# Nearsightedness in metals: margin comments on the Friedel tail

**1. On "any perturbation".** The electrons are independent, have mass $m$ and two spin states, and occupy the levels of $H=H_0+w$ according to the Fermi function $f$, where $H_0$ is the kinetic energy. The chemical potential $\mu=\hbar^2k_F^2/2m>0$ is the same with and without $w$, and $v_F=\hbar k_F/m$. The potential $w(x)$ is real, bounded and zero for $x>0$. For $x<0$ its shape and strength are arbitrary, and a hard wall is admitted as the limit of a high step. For Kohn–Sham electrons, $w$ is the change of the whole effective potential, so the premise applies to the sum of the external, Hartree and exchange-correlation changes.

We call the system nearsighted if, for each tolerance, there is a distance beyond which the density change $\delta n(x)$ stays below that tolerance for all such $w$ at once. Comments 3 to 6 treat one dimension.

**2. On "sum over the occupied states".** The partial-fraction expansion of the hyperbolic tangent gives

$$f(E)=\frac12+2k_BT\,\mathrm{Re}\sum_{j=0}^\infty\frac{1}{\mu+i\omega_j-E},\qquad \omega_j=(2j+1)\pi k_BT .$$

Replace $E$ by $H$, and let $\delta G(z)$ be the diagonal element, in position, of $(z-H)^{-1}-(z-H_0)^{-1}$. The constant $\tfrac12$ cancels in the difference. With the factor 2 for spin,

$$\delta n=4k_BT\,\mathrm{Re}\sum_{j=0}^\infty\delta G(\mu+i\omega_j). \tag{1}$$

The $\omega_j$ are spaced by $2\pi k_BT$, so for $T\to0$

$$\delta n=\frac2\pi\,\mathrm{Re}\int_0^\infty\delta G(\mu+i\omega)\,d\omega . \tag{2}$$

The resolvent contains the whole spectrum of $H$. Any bound states that $w$ creates are therefore included in (1) and (2).

**3. On "the perturbation enters through its reflection amplitude".** Write $z=\hbar^2k^2/2m$ with $k=p+i\kappa$ and $p,\kappa>0$, which covers $\mathrm{Im}\,z>0$. The solution of $H\psi=z\psi$ that decays to the right is $e^{ikx}$ for $x>0$. The solution that decays to the left has the form

$$\psi=e^{-ikx}+r(k)\,e^{ikx}\qquad(x\ge0),$$

which defines $r$. The coefficient of $e^{-ikx}$ can be set to 1, because its vanishing would give the self-adjoint $H$ a normalizable eigenfunction with a nonreal eigenvalue.

The Green function is $2m/\hbar^2$ times the product of the two solutions, divided by their Wronskian $\psi\,(e^{ikx})'-\psi'e^{ikx}=2ik$. Its diagonal is $(m/i\hbar^2k)(1+re^{2ikx})$, and subtraction of the free case $r=0$ leaves

$$\delta G=\frac{m}{i\hbar^2k}\,r(k)\,e^{2ikx}. \tag{3}$$

Since the resolvent is analytic for $\mathrm{Im}\,z>0$, $r$ is analytic in the open first quadrant of $k$.

**4. On "$|r|\le1$".** Equations (1) and (2) need a bound at complex $k$. For real $w$ the Schrödinger equation gives $(\mathrm{Im}\,\psi^*\psi')'=-2p\kappa|\psi|^2$. Integrate from $-\infty$ to 0 and insert $\psi(0)=1+r$ and $\psi'(0)=-ik(1-r)$:

$$p\,(1-|r|^2)+2\kappa\,\mathrm{Im}\,r=2p\kappa\int_{-\infty}^0|\psi|^2dx\ \ge0 .$$

With $\mathrm{Im}\,r\le|r|$ this implies $p|r|^2-2\kappa|r|-p\le0$. Hence $|r|$ cannot exceed the positive root of the quadratic, and $|k|\le p+\kappa$ gives

$$|r(k)|\le\frac{\kappa+|k|}{p}\le1+\frac{2\kappa}{p}. \tag{4}$$

The right side is independent of $w$. For $\kappa\to0$ it reduces to $|r|\le1$.

**5. On "the tail comes from the Fermi level".** Take $T=0$ and insert (3) into (2), using $d\omega=\hbar^2k\,dk/(im)$:

$$\delta n=-\frac2\pi\,\mathrm{Re}\int r(k)\,e^{2ikx}\,dk .$$

The path starts at $k_F$ and rises along the hyperbola $p^2-\kappa^2=k_F^2$. Cauchy's theorem lets us move it to the vertical line $k=k_F+i\kappa$. The segment joining the two paths at height $\kappa$ contributes at most a polynomial in $\kappa$ times $e^{-2\kappa x}$, by (4), and vanishes as $\kappa\to\infty$. With $dk=i\,d\kappa$,

$$\delta n(x)=\frac2\pi\,\mathrm{Im}\left[e^{2ik_Fx}\int_0^\infty r(k_F+i\kappa)\,e^{-2\kappa x}\,d\kappa\right]. \tag{5}$$

For the asymptotic forms we add the premise that $r(k)$ tends to a limit $r(k_F)$ as $k\to k_F$. Substitute $\kappa=s/2x$. By (4) the integrand is bounded by $(1+s)e^{-s}$ once $k_Fx\ge1$, so dominated convergence gives

$$\delta n(x)=\frac{\mathrm{Im}\left[r(k_F)\,e^{2ik_Fx}\right]}{\pi x}+o(1/x). \tag{6}$$

Because $|r(k_F)|\le1$, the amplitude of the leading term is at most $1/(\pi x)$.

**6. On "asymptotically".** The distance at which (6) sets in depends on how fast $r$ varies near $k_F$, and thus on $w$. Nearsightedness requires a bound free of that dependence. Insert (4) directly into (5):

$$|\delta n(x)|\le\frac2\pi\int_0^\infty\left(1+\frac{2\kappa}{k_F}\right)e^{-2\kappa x}d\kappa=\frac1{\pi x}\left(1+\frac1{k_Fx}\right). \tag{7}$$

This holds at $T=0$ for every $x>0$ and every admitted $w$, which proves nearsightedness. A hard wall at the origin has $r=-1$, and (5) gives $\delta n=-\sin(2k_Fx)/(\pi x)$. Neither the power nor the leading coefficient in (7) can therefore be improved.

The Hohenberg–Kohn theorem determines the potential, up to a constant, from the ground-state density in all space. By (7), any two admitted potentials give densities beyond $x$ that differ by at most twice the bound.

**7. On "a plane gives $x^{-2}$".** In three dimensions let $w$ depend on $x$ alone. The transverse wave vector $\mathbf q$ is conserved, and each $\mathbf q$ poses the one-dimensional problem with $k'^2=k^2-q^2$. Integrate (3) with the measure $d^2q/(2\pi)^2=-k'dk'/2\pi$ and straighten the path as before:

$$\delta G=\frac{im}{2\pi\hbar^2}\int_k^{k+i\infty}r(k')\,e^{2ik'x}\,dk' . \tag{8}$$

Insert this into (2) and exchange the integrations. The integral over $k$ from $k_F$ to $k'$ supplies $\int k\,dk=(k'^2-k_F^2)/2$. On the line $k'=k_F+i\kappa$ the result is

$$\delta n=-\frac1{2\pi^2}\,\mathrm{Re}\left[e^{2ik_Fx}\int_0^\infty(2k_F\kappa+i\kappa^2)\,r(k_F+i\kappa)\,e^{-2\kappa x}\,d\kappa\right].$$

The weight now vanishes linearly at $\kappa=0$, which costs one more power of $x$. Since $\int_0^\infty\kappa e^{-2\kappa x}d\kappa=1/4x^2$,

$$\delta n\simeq-\frac{k_F}{4\pi^2x^2}\,\mathrm{Re}\left[r(k_F)\,e^{2ik_Fx}\right]. \tag{9}$$

Bounding the weight by $2k_F\kappa+\kappa^2$ and $r$ by (4) gives, for every $x>0$,

$$|\delta n|\le\frac{k_F}{4\pi^2x^2}\left(1+\frac1{k_Fx}\right)\left(1+\frac3{2k_Fx}\right). \tag{10}$$

**8. On "a point gives the inverse cube".** Let $R$ be the distance from the origin. We define a point perturbation as a spherical one, confined to $R<a$, that acts on the $s$ wave alone. The function $R\psi$ obeys the one-dimensional equation, vanishes at the origin, and equals $e^{-ikR}-S(k)e^{ikR}$ for $R>a$. Comment 4 then applies at the edge $R=a$ to the amplitude $-Se^{2ika}$. No flux passes through the origin, so $S(k_F)=e^{2i\eta}$ with a real phase shift $\eta$; without the perturbation $S=1$.

Thus (3) holds with $r$ replaced by $1-S$ and $x$ by $R$, multiplied by the $s$-wave normalization $1/(4\pi R^2)$. The steps leading to (6) give

$$\delta n\simeq\frac{\mathrm{Im}\left[(1-e^{2i\eta})\,e^{2ik_FR}\right]}{4\pi^2R^3}=-\frac{\sin\eta\,\cos(2k_FR+\eta)}{2\pi^2R^3}. \tag{11}$$

The amplitude is at most $1/(2\pi^2R^3)$. Two powers of $R$ come from spherical spreading and one from the Fermi edge.

**9. On "temperature damps the tail exponentially".** Define the thermal length

$$\xi=\frac{\hbar v_F}{2\pi k_BT}.$$

The energies in (1) correspond to the wave numbers

$$k_j=p_j+i\kappa_j=\sqrt{k_F^2+i(2j+1)\frac{k_F}{\xi}}=k_F+i\,\frac{2j+1}{2\xi}+O\!\left(\frac1{k_F\xi^2}\right),$$

where the expansion is at fixed $j$. In each geometry $\delta G$ is $e^{2ikx}$ times a prefactor, with $R$ in place of $x$ for the point. Let $x\to\infty$ and $T\to0$ at fixed $u=x/\xi$. The prefactor then takes its Fermi-level value, and the remainder in $k_j$ drops out of the exponent. The limit may be taken term by term: $p_j>\kappa_j$ makes the bound (4) smaller than 3, while $\kappa_j\xi$ increases with $k_F\xi$ and grows as $\sqrt j$ at large $j$.

The sum (1) consequently multiplies $\mathrm{Re}\,\delta G(\mu)$ by

$$4k_BT\sum_{j=0}^\infty e^{-(2j+1)u}=\frac{2k_BT}{\sinh u}.$$

The zero-temperature integral (2) multiplies it by $\hbar v_F/(\pi x)=2k_BT/u$. In this limit each of the tails (6), (9) and (11) therefore acquires the ratio

$$F(u)=\frac{u}{\sinh u},\qquad F\simeq\frac{2x}{\xi}\exp\left(-\frac{2\pi k_BT\,x}{\hbar v_F}\right)\quad\text{for }x\gg\xi . \tag{12}$$

For $x\ll\xi$, $F\to1$ and the algebraic law survives. For $x\gg\xi$ the exponential comes with a prefactor that cancels one power of the distance.

For the plane, a bound at every $x>0$ and $T>0$ follows by inserting (4) into (8), integrating along the vertical path and summing in (1):

$$|\delta n|\le\frac{mk_BT}{\pi\hbar^2x}\sum_{j=0}^\infty\left(1+\frac{2\kappa_j}{p_j}+\frac1{p_jx}\right)e^{-2\kappa_jx}. \tag{13}$$

**10. On "how far is far".** As a model of a metal at 300 K and 1000 K, take a free-electron gas with the bare electron mass and an assumed density $n_0=k_F^3/3\pi^2$ of 1.8 × 10²³ cm⁻³. The chemical potential is held at its zero-temperature value, and the numbers below are the model's. Then $k_F$ = 17.5 nm⁻¹, $\mu$ = 11.6 eV and $v_F$ = 2.02 × 10⁶ m/s.

For a planar perturbation, (9) and (12) with $|r|=1$ give the relative envelope $3F(x/\xi)/(4k_F^2x^2)$. Let $d$ be the distance at which it falls to a tolerance $\varepsilon$. At $T=0$ this is $d_0=\sqrt{3/(4\varepsilon)}\,/k_F$, and at $T>0$ it solves

$$\frac d\xi\,\sinh\frac d\xi=\left(\frac{d_0}{\xi}\right)^2 .$$

Take $\varepsilon_1$ = 10⁻⁴ and $\varepsilon_2$ = 10⁻⁶. Let $B$ be the full bound at $x=d$, from (10) at $T=0$ and from (13) otherwise, divided by $\varepsilon n_0$.

| $T$ (K) | $\xi$ (nm) | $d$ for $\varepsilon_1$ (nm) | $B$ for $\varepsilon_1$ | $d$ for $\varepsilon_2$ (nm) | $B$ for $\varepsilon_2$ |
|---|---|---|---|---|---|
| 0 | ∞ | 4.96 | 1.029 | 49.6 | 1.003 |
| 300 | 8.19 | 4.82 | 1.025 | 25.8 | 1.009 |
| 1000 | 2.46 | 4.03 | 1.040 | 12.5 | 1.028 |

Both bounds decrease with $x$, so no admitted planar perturbation changes the density beyond $d$ by more than $B\varepsilon n_0$. Tightening the tolerance from $\varepsilon_1$ to $\varepsilon_2$ multiplies $d$ by 10 at zero temperature, by 5.35 at 300 K and by 3.10 at 1000 K.

The tolerance $\varepsilon$ is varied continuously in the plot, which shows $d$ for a planar perturbation with $|r|=1$ at the same density $n_0$, for $T=0$, 300 K and 1000 K. While $d$ is below the thermal length $\xi$, marked by a horizontal line for each nonzero temperature, the curves stay close to the zero-temperature law $d_0\propto\varepsilon^{-1/2}$. Beyond $\xi$ they bend away from it, and $d$ eventually grows only logarithmically with $1/\varepsilon$.

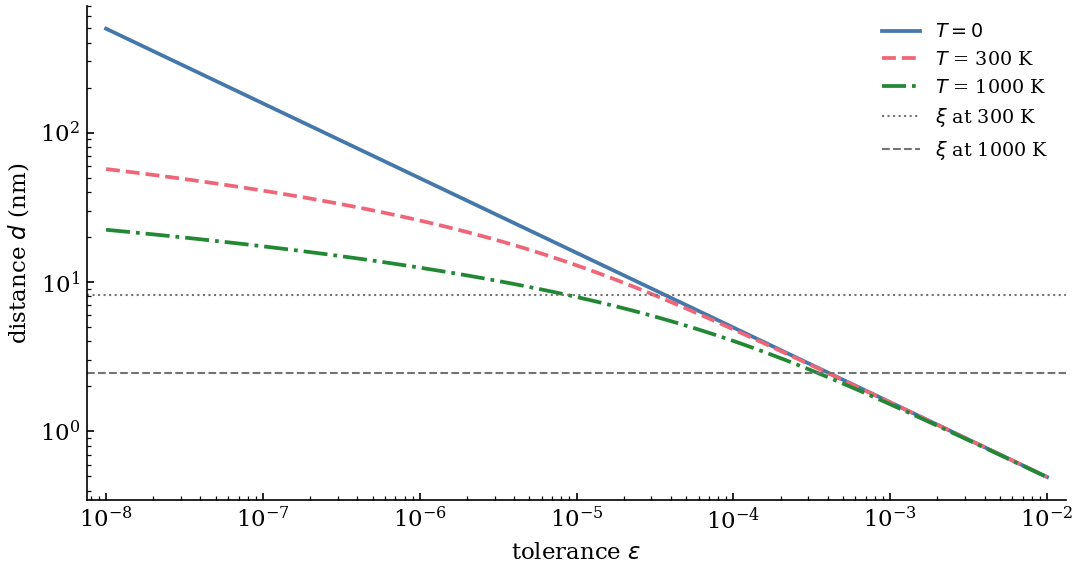

